# Ammonia load from silicon nitride polishing: a flow series on a 200 mm wafer

**Question.** How much of the nitrogen removed from a nitride film reaches the slurry outflow as ammonia, and how much ammonia did the slurry bring along? I want both numbers from outflow concentrations at several low flows.

## Data

The readings below are made for this exercise and rounded as data are. A blanket nitride wafer of diameter 200 mm is polished for 120 s at each slurry flow $Q$. I note the area-averaged thickness loss $\Delta h$ and the total ammonia concentration $c$ of the outflow, where "total" means $[\mathrm{NH_3}]+[\mathrm{NH_4^+}]$. Protonation therefore leaves $c$ unchanged.

| Run | $Q$ (cm³/s) | $\Delta h$ (nm) | $c$ (mol/m³) |
|---|---|---|---|
| 1 | 0.8 | 104 | 2.59 |
| 2 | 1.2 | 112 | 1.88 |
| 3 | 1.6 | 117 | 1.55 |
| 4 | 2.4 | 121 | 1.13 |
| 5 | 3.2 | 122 | 0.88 |

The standard uncertainties are $\sigma_c=$ 0.02 mol/m³ for each concentration, $\sigma_h=$ 1 nm for each thickness loss and $u_Q=$ 1 % of each flow. I take these errors as independent. Time, area and molar mass are treated as free of error.

For the film I use stoichiometric Si₃N₄ with an assumed density $\rho=$ 3.0 g/cm³ and an assumed standard uncertainty $\sigma_\rho=$ 0.1 g/cm³, common to all runs.

## Model

Complete hydrolysis reads

$$\mathrm{Si_3N_4+12\,H_2O\rightarrow 3\,Si(OH)_4+4\,NH_3}.$$

One mole of nitride yields four moles of ammonia. With wafer area $A$, molar mass $M$ and a constant removal rate $R=\Delta h/t$, the film loses nitrogen at the molar rate $4\rho AR/M$.

My premises for the liquid are:

- the slurry passes once through, with equal volume flow $Q$ in and out;
- no rinse water joins it;
- the film is the only source of ammonia during polishing, and no ammonia is lost to the air or by reaction;
- the sample is taken at steady state.

Let $c_0$ be the total ammonia concentration of the incoming slurry. Let $f$ be the fraction of removed nitrogen that leaves as dissolved total ammonia. I take $c_0$ and $f$ to be the same in all runs. The steady balance is

$$Qc=Qc_0+f\,\frac{4\rho AR}{M},$$

so that

$$c=c_0+f\,x,\qquad x=\frac{4\rho A\,\Delta h}{M\,t\,Q}.$$

Complete hydrolysis and an ammonia-free slurry mean $f=1$ and $c_0=0$. Then $c=x=4\rho AR/(MQ)$.

## Inference

With $M=$ 140.28 g/mol and $A=$ 314 cm², I get $x$ for each run. I then fit the straight line with equal weights. Bars denote means over the $n=5$ runs:

$$\hat f=\frac{\sum_i(x_i-\bar x)(c_i-\bar c)}{S},\qquad S=\sum_i(x_i-\bar x)^2,\qquad \hat c_0=\bar c-\hat f\bar x.$$

The result is $\hat f=$ 0.822 and $\hat c_0=$ 0.189 mol/m³. The residuals are $r_i=c_i-\hat c_0-\hat f x_i$.

| Run | $x_i$ (mol/m³) | $r_i$ (mol/m³) |
|---|---|---|
| 1 | 2.911 | 0.008 |
| 2 | 2.090 | -0.027 |
| 3 | 1.638 | 0.015 |
| 4 | 1.129 | 0.013 |
| 5 | 0.854 | -0.010 |

Every residual is smaller in magnitude than $2\sigma_c$.

Do the readings follow the line $c=x$ expected for complete hydrolysis and an ammonia-free slurry? The plot shows $c$ against $x$ for the five runs, together with the fitted line and $c=x$, at fixed wafer diameter 200 mm, polishing time 120 s and assumed density 3.0 g/cm³. The readings follow the fitted line instead, which starts above zero, rises less steeply than $c=x$ and crosses it near $x=$ 1.1 mol/m³.

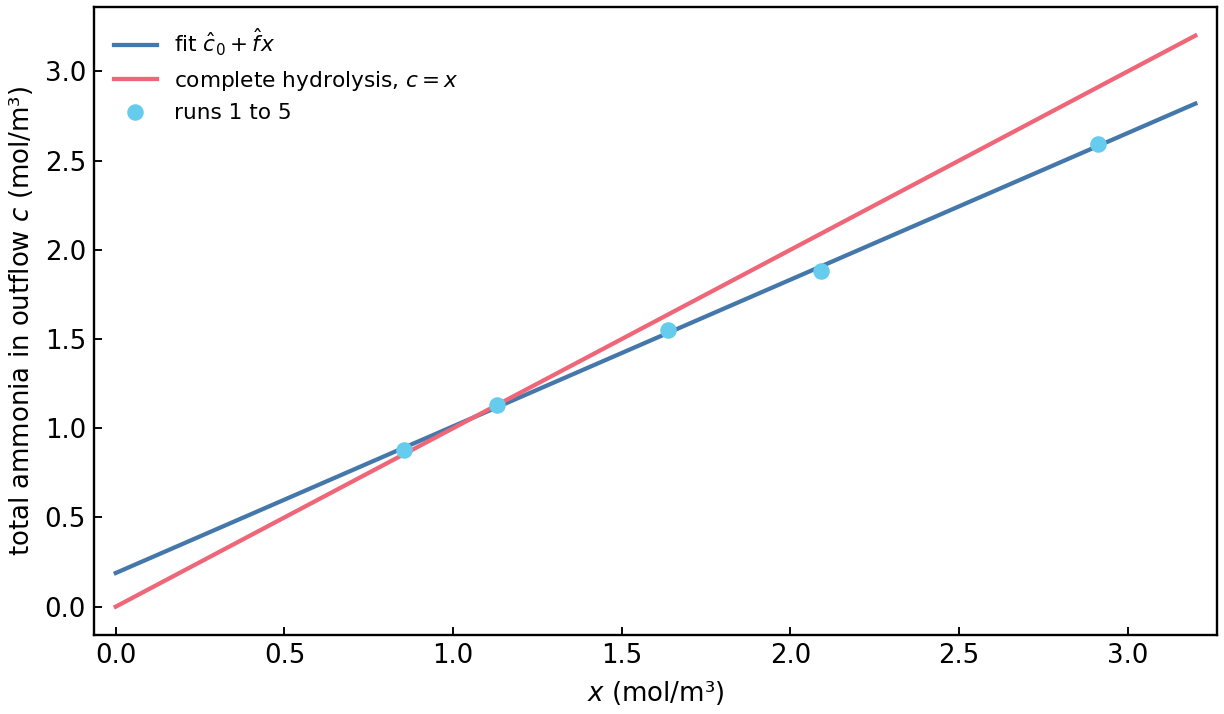

## How the errors carry through

I work to first order in the errors and take three sources in turn.

**Concentration.** Since $\sum_i(x_i-\bar x)=0$, the slope responds as $\partial\hat f/\partial c_i=(x_i-\bar x)/S$. The intercept responds as $\partial\hat c_0/\partial c_i=1/n-\bar x(x_i-\bar x)/S$. Squaring and summing gives

$$\sigma_{f,c}=\frac{\sigma_c}{\sqrt S},\qquad \sigma_{0,c}=\sigma_c\sqrt{\frac1n+\frac{\bar x^2}{S}}.$$

Run 1, at the lowest flow, supplies the fraction $(x_1-\bar x)^2/S=$ 0.53 of $\sigma_{f,c}^2$, more than the other four together.

**Flow and thickness.** These errors move the abscissa. From $x\propto\Delta h/Q$,

$$\sigma_{x,i}=x_i\sqrt{u_Q^2+\left(\frac{\sigma_h}{\Delta h_i}\right)^2}.$$

Differentiating the numerator of $\hat f$ by $x_i$ gives $c_i-\bar c$, and differentiating $S$ gives $2(x_i-\bar x)$. With $c_i-\bar c=\hat f(x_i-\bar x)+r_i$, the quotient rule yields

$$g_i\equiv\frac{\partial\hat f}{\partial x_i}=\frac{r_i-\hat f(x_i-\bar x)}{S},\qquad \frac{\partial\hat c_0}{\partial x_i}=-\frac{\hat f}{n}-\bar x\,g_i.$$

Hence

$$\sigma_{f,x}^2=\sum_i g_i^2\sigma_{x,i}^2,\qquad \sigma_{0,x}^2=\sum_i\left(\frac{\hat f}{n}+\bar x g_i\right)^2\sigma_{x,i}^2.$$

**Density.** A wrong density multiplies every $x_i$ by the same factor $k$. Then $\hat f\to\hat f/k$, while $\hat f\bar x$ and therefore $\hat c_0$ stay put. To first order, $\sigma_{f,\rho}=\hat f\sigma_\rho/\rho$ and $\sigma_{0,\rho}=0$.

| Source | in $\hat f$ | in $\hat c_0$ (mol/m³) |
|---|---|---|
| Concentration | 0.0123 | 0.0230 |
| Flow and thickness | 0.0156 | 0.0217 |
| Density | 0.0274 | 0 |
| Combined in quadrature | 0.0338 | 0.0316 |

The density term in $\hat f$ exceeds the other two combined. Repeating runs would leave it unchanged, because it is common to all of them.

## What I conclude

$$f=\hat f\pm\sigma_f,\qquad c_0=\hat c_0\pm\sigma_0$$

with $f=$ 0.822 ± 0.034 and $c_0=$ 0.189 ± 0.032 mol/m³.

Within this model, $f$ lies 5.3 standard uncertainties below 1, and $c_0$ lies 6.0 above zero. The outflow carries less ammonia from the film than complete hydrolysis would supply, plus a background from the slurry.

The first statement leans on the assumed density. Since $f$ and $\rho$ enter as a product, the data fix $f\rho=$ 2.47 g/cm³. A film of that density would give $f=1$ from the same readings.

**Why one flow would have misled me.** Had I set $c_0=0$ and divided a single reading by $x$, the model says I would have found

$$\frac{c}{x}=f+\frac{c_0}{x}=f+\frac{c_0MQ}{4\rho AR}.$$

The bias grows as $Q/R$. Run 1 gives $c/x=$ 0.890, whereas run 5 gives 1.031, a yield above 1 that the nitrogen balance forbids. With $f$ and $c_0$ the same in all runs, the flow series removes this bias by separating the intercept from the slope.